\section*{Fault energy and partial mobilities from a moving $60^\circ$ dislocation}

The width of a dissociated dislocation in steady glide depends on the ratio of the mobilities of its two partials, and its speed depends on their series combination. Widths and speeds at several stresses therefore determine the stacking-fault energy and both mobilities. We derive these relations, invert them for a model of a $60^\circ$ dislocation in silicon, and carry the errors of the data through to the results.

\subsection*{Model and conventions}

The crystal is an infinite, isotropic, linear elastic medium at one temperature. Two straight partials, with cores treated as lines, run along $+z$ in the glide plane $y=0$ at positions $x_1>x_2$. They bound a stacking fault of width $d=x_1-x_2$ and constant energy $\gamma$ per area. In $(x,z)$ components their Burgers vectors are
\begin{equation}
\mathbf b_1=b\left(\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad \mathbf b_2=b\,(1,0).
\end{equation}
Partial 1 is thus the $30^\circ$ partial, partial 2 is the $90^\circ$ partial, and their sum makes $60^\circ$ with the line. For motion toward $+x$ the $30^\circ$ partial leads.

The applied traction on the glide plane, $\mathbf t=(\sigma_{xy},\sigma_{zy})$, is uniform. We split it into a component $\tau$ along $\mathbf b_1+\mathbf b_2$ and a perpendicular component $\tau_e$ along $\mathbf b_1-\mathbf b_2$. The Peach--Koehler forces per length along $+x$ are $f_i=\mathbf t\cdot\mathbf b_i$, or
\begin{equation}\label{eq:forces}
f_1=\frac b2\left(\sqrt3\,\tau+\tau_e\right),\qquad f_2=\frac b2\left(\sqrt3\,\tau-\tau_e\right).
\end{equation}

Partial 2 is a pure edge dislocation and produces the stress $\sigma_{xy}=\mu b/[2\pi(1-\nu)d]$ at partial 1, where $\mu$ is the shear modulus and $\nu$ is Poisson's ratio. This stress acts on the edge component $b/2$ of partial 1, so the partials repel with a force per length $K/d$, where
\begin{equation}
K=\frac{\mu b^2}{4\pi(1-\nu)}.
\end{equation}

We take the compiled values for silicon $C_{11}=165.64$, $C_{12}=63.94$ and $C_{44}=79.51$ GPa (Oses 2018) and form the Voigt averages
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},\qquad \nu=\frac{\lambda}{2(\lambda+\mu)}.
\end{equation}
They give $\mu=68.0$ GPa and $\nu=0.218$. With an assumed $b=0.22$ nm, $K=0.335$ nN. All parameters inferred below belong to this model.

\subsection*{Steady motion}

Each partial moves at a velocity proportional to the total force per length on it. The mobilities $M_1$ and $M_2$ are positive and independent of stress, width and direction of motion. The fault pulls the partials together, so
\begin{equation}\label{eq:motion}
\dot x_1=M_1\left(f_1+\frac Kd-\gamma\right),\qquad \dot x_2=M_2\left(f_2-\frac Kd+\gamma\right).
\end{equation}
Subtraction gives
\begin{equation}
\dot d=(M_1+M_2)\left(\frac Kd-\Gamma\right),\qquad \Gamma=\gamma-\frac{M_1f_1-M_2f_2}{M_1+M_2}.
\end{equation}
For $\Gamma>0$ the width grows when $d<K/\Gamma$ and shrinks when $d>K/\Gamma$. It therefore approaches the stable steady value given by
\begin{equation}\label{eq:width}
\frac Kd=\gamma-\frac{M_1f_1-M_2f_2}{M_1+M_2}.
\end{equation}
For $\Gamma\le0$ the square $d^2$ grows at a rate of at least $2(M_1+M_2)K$, and no bound pair exists.

In the steady state both partials have the same velocity $v$. Dividing each of Eqs.~\eqref{eq:motion} by its mobility and adding cancels the internal forces:
\begin{equation}\label{eq:speed}
v=M(f_1+f_2)=\sqrt3\,b\,M\tau,\qquad M=\frac{M_1M_2}{M_1+M_2}.
\end{equation}
Inserting Eq.~\eqref{eq:forces} into Eq.~\eqref{eq:width} gives
\begin{equation}\label{eq:alpha}
\frac Kd=\gamma+\frac{\sqrt3}{2}\,\alpha b\tau-\frac12\,b\tau_e,\qquad \alpha=\frac{M_2-M_1}{M_1+M_2}.
\end{equation}
At $\tau_e=0$ and $\tau>0$, a slower leading partial ($\alpha>0$) makes the moving pair narrower than the pair at rest.

\subsection*{Data}

The following steady widths and speeds were made for this exercise and rounded as data are. The loading has $\tau_e=0$.

\begin{center}
\begin{tabular}{ccc}
\hline
$\tau$ (MPa) & $d$ (nm) & $v$ (nm/s)\\
\hline
50 & 5.2 & 5.9\\
100 & 4.7 & 11\\
200 & 4.3 & 24\\
300 & 3.8 & 33\\
400 & 3.4 & 46\\
\hline
\end{tabular}
\end{center}

Each width has a standard error $\sigma_d=0.1$ nm, and each speed has a relative standard error $\varepsilon=5\,\%$. The errors are independent and are propagated to first order; the stresses are taken as free of error. The unknowns are $\gamma$, $M_1$ and $M_2$.

\subsection*{Fitting the widths}

By Eq.~\eqref{eq:alpha} the inverse width $u=1/d$ is linear in the stress:
\begin{equation}\label{eq:line}
u=A+B\tau,\qquad \gamma=KA,\qquad \alpha=\frac{2KB}{\sqrt3\,b}.
\end{equation}
Since $\delta u=-\delta d/d^2$, point $j$ has the variance $1/w_j$ with $w_j=d_j^4/\sigma_d^2$. We hold these weights fixed and minimise $\chi^2=\sum_jw_j(u_j-A-B\tau_j)^2$. With $S_k=\sum_jw_j\tau_j^k$, $U_k=\sum_jw_j\tau_j^ku_j$ and $\Delta=S_0S_2-S_1^2$, the normal equations $S_0A+S_1B=U_0$ and $S_1A+S_2B=U_1$ give
\begin{equation}
A=\frac{S_2U_0-S_1U_1}{\Delta},\qquad B=\frac{S_0U_1-S_1U_0}{\Delta}.
\end{equation}
Errors $\delta u_j$ shift these estimates by
\begin{equation}
\delta A=\sum_j\frac{w_j(S_2-S_1\tau_j)}{\Delta}\,\delta u_j,\qquad \delta B=\sum_j\frac{w_j(S_0\tau_j-S_1)}{\Delta}\,\delta u_j.
\end{equation}
Averaging the squares and the product over independent errors yields
\begin{equation}
\sigma_A^2=\frac{S_2}{\Delta},\qquad \sigma_B^2=\frac{S_0}{\Delta},\qquad \operatorname{cov}(A,B)=-\frac{S_1}{\Delta}.
\end{equation}

The data give $A=(0.1801\pm0.0038)$ nm$^{-1}$ and $B=(0.280\pm0.021)$ nm$^{-1}$\,GPa$^{-1}$. Their correlation coefficient is $-0.79$, and $\chi^2=1.8$ for three degrees of freedom. Equation~\eqref{eq:line} then gives
\begin{equation}
\gamma=(60.3\pm1.3)\ \mathrm{mJ/m^2},\qquad \alpha=0.492\pm0.037.
\end{equation}
The inferred $\alpha$ is positive, so the leading $30^\circ$ partial is the slower one.

\subsection*{Separating the mobilities}

By Eq.~\eqref{eq:speed} each ratio $v_j/(\sqrt3\,b\tau_j)$ estimates $M$ with relative error $\varepsilon$. The mean of the five ratios has relative error $\varepsilon/\sqrt5$ and equals $M=(0.301\pm0.007)$ (MPa\,s)$^{-1}$. The definitions of $M$ and $\alpha$ invert to
\begin{equation}
M_1=\frac{2M}{1+\alpha},\qquad M_2=\frac{2M}{1-\alpha},\qquad r=\frac{M_2}{M_1}=\frac{1+\alpha}{1-\alpha}.
\end{equation}
The errors of $M$ and $\alpha$ are independent, because one comes from the speeds and the other from the widths. Logarithmic differentiation gives
\begin{equation}\label{eq:errors}
\left(\frac{\sigma_{M_{1,2}}}{M_{1,2}}\right)^2=\frac{\varepsilon^2}{5}+\frac{\sigma_\alpha^2}{(1\pm\alpha)^2},\qquad \frac{\sigma_r}{r}=\frac{2\sigma_\alpha}{1-\alpha^2},
\end{equation}
with the upper sign for partial 1. The results are
\begin{equation}
M_1=(0.403\pm0.014)\ (\mathrm{MPa\,s})^{-1},\qquad M_2=(1.18\pm0.09)\ (\mathrm{MPa\,s})^{-1},
\end{equation}
and $r=2.94\pm0.29$. The denominator $1-\alpha$ gives the faster partial the larger relative error, $7.7\,\%$ against $3.4\,\%$.

\subsection*{Errors common to all points}

If the $K$ used in Eq.~\eqref{eq:line} is too large by a fraction $\kappa$ at fixed $b$, the inferred $\gamma$ and $\alpha$ are too large by the same fraction. An assumed standard error $\sigma_\kappa=5\,\%$ contributes $3.0$ mJ/m$^2$ to the error of $\gamma$ and $0.025$ to that of $\alpha$.

If the traction is turned from the total Burgers vector toward $\mathbf b_1$ by an angle $\varphi$, then $\tau_e=\tau\tan\varphi$. At given $\tau$ the speed is unchanged and $1/d$ remains linear in $\tau$, but by Eq.~\eqref{eq:alpha} the fit returns
\begin{equation}
\alpha_{\mathrm{fit}}=\alpha-\frac{\tan\varphi}{\sqrt3}.
\end{equation}
The quality of the fit thus cannot reveal $\varphi$, which has to be known independently: equal mobilities with $\varphi=-40.4^\circ$ would fit the table equally well. An assumed standard error $\sigma_\varphi=3^\circ$ about $\varphi=0$ contributes $\sigma_\varphi/\sqrt3=0.030$ to the error of $\alpha$, with $\sigma_\varphi$ in radians.

Adding both contributions in quadrature to the statistical error gives $\alpha=0.492\pm0.054$, and Eq.~\eqref{eq:errors} gives $r=2.9\pm0.4$.

\subsection*{Prediction for reversed loading}

Reversing the traction makes $\tau$ negative and drives the pair toward $-x$, with the faster $90^\circ$ partial in front. Equation~\eqref{eq:line} still applies, so the pair widens and becomes unbound for $\tau\le-\tau_c$, where
\begin{equation}
\tau_c=\frac AB=\frac{2\gamma}{\sqrt3\,\alpha b},\qquad \left(\frac{\sigma_{\tau_c}}{\tau_c}\right)^2=\frac{\sigma_A^2}{A^2}+\frac{\sigma_B^2}{B^2}-\frac{2\operatorname{cov}(A,B)}{AB}.
\end{equation}
The error formula follows from $\delta\tau_c/\tau_c=\delta A/A-\delta B/B$, and the negative covariance increases the error. The model predicts $\tau_c=(0.64\pm0.06)$ GPa. Because $A/B$ is read directly from the fitted line, this threshold is unaffected by an error in $K$ or by a fixed misalignment $\varphi$.

The stress $\tau$ runs through both directions of loading in the figure, which shows the five inverse widths at $\tau_e=0$ and the fitted line $A+B\tau$ with curves one standard error above and below it. The line reaches $1/d=0$ at $\tau=-\tau_c$, with $\tau_c=640$ MPa, and its negative values beyond that point correspond to no bound pair. The threshold lies far outside the range of the data, where the error of the line is several times larger than among the points.

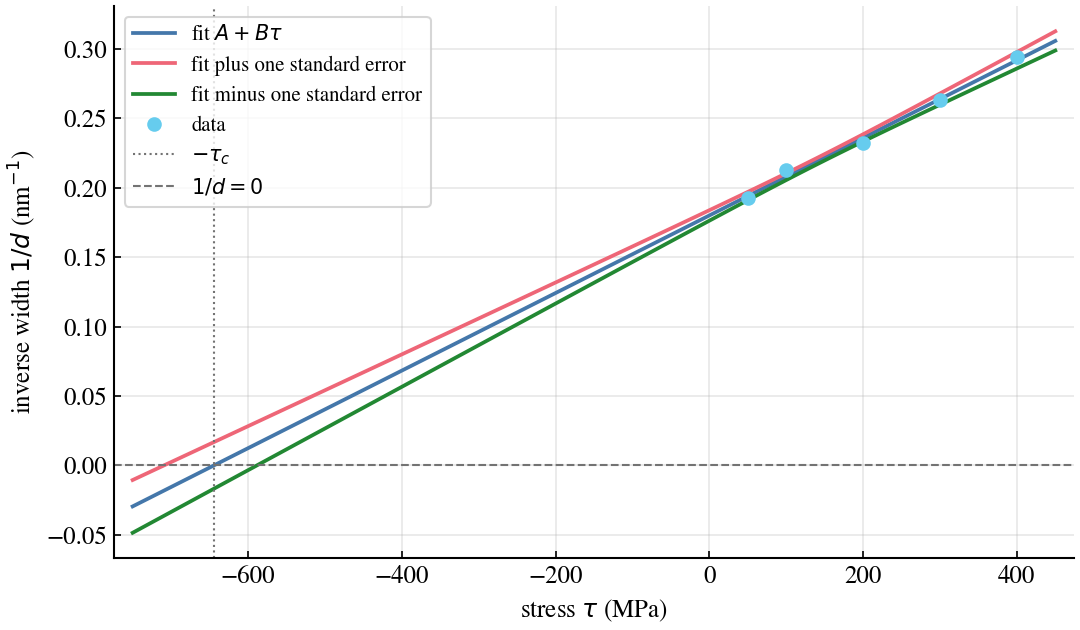

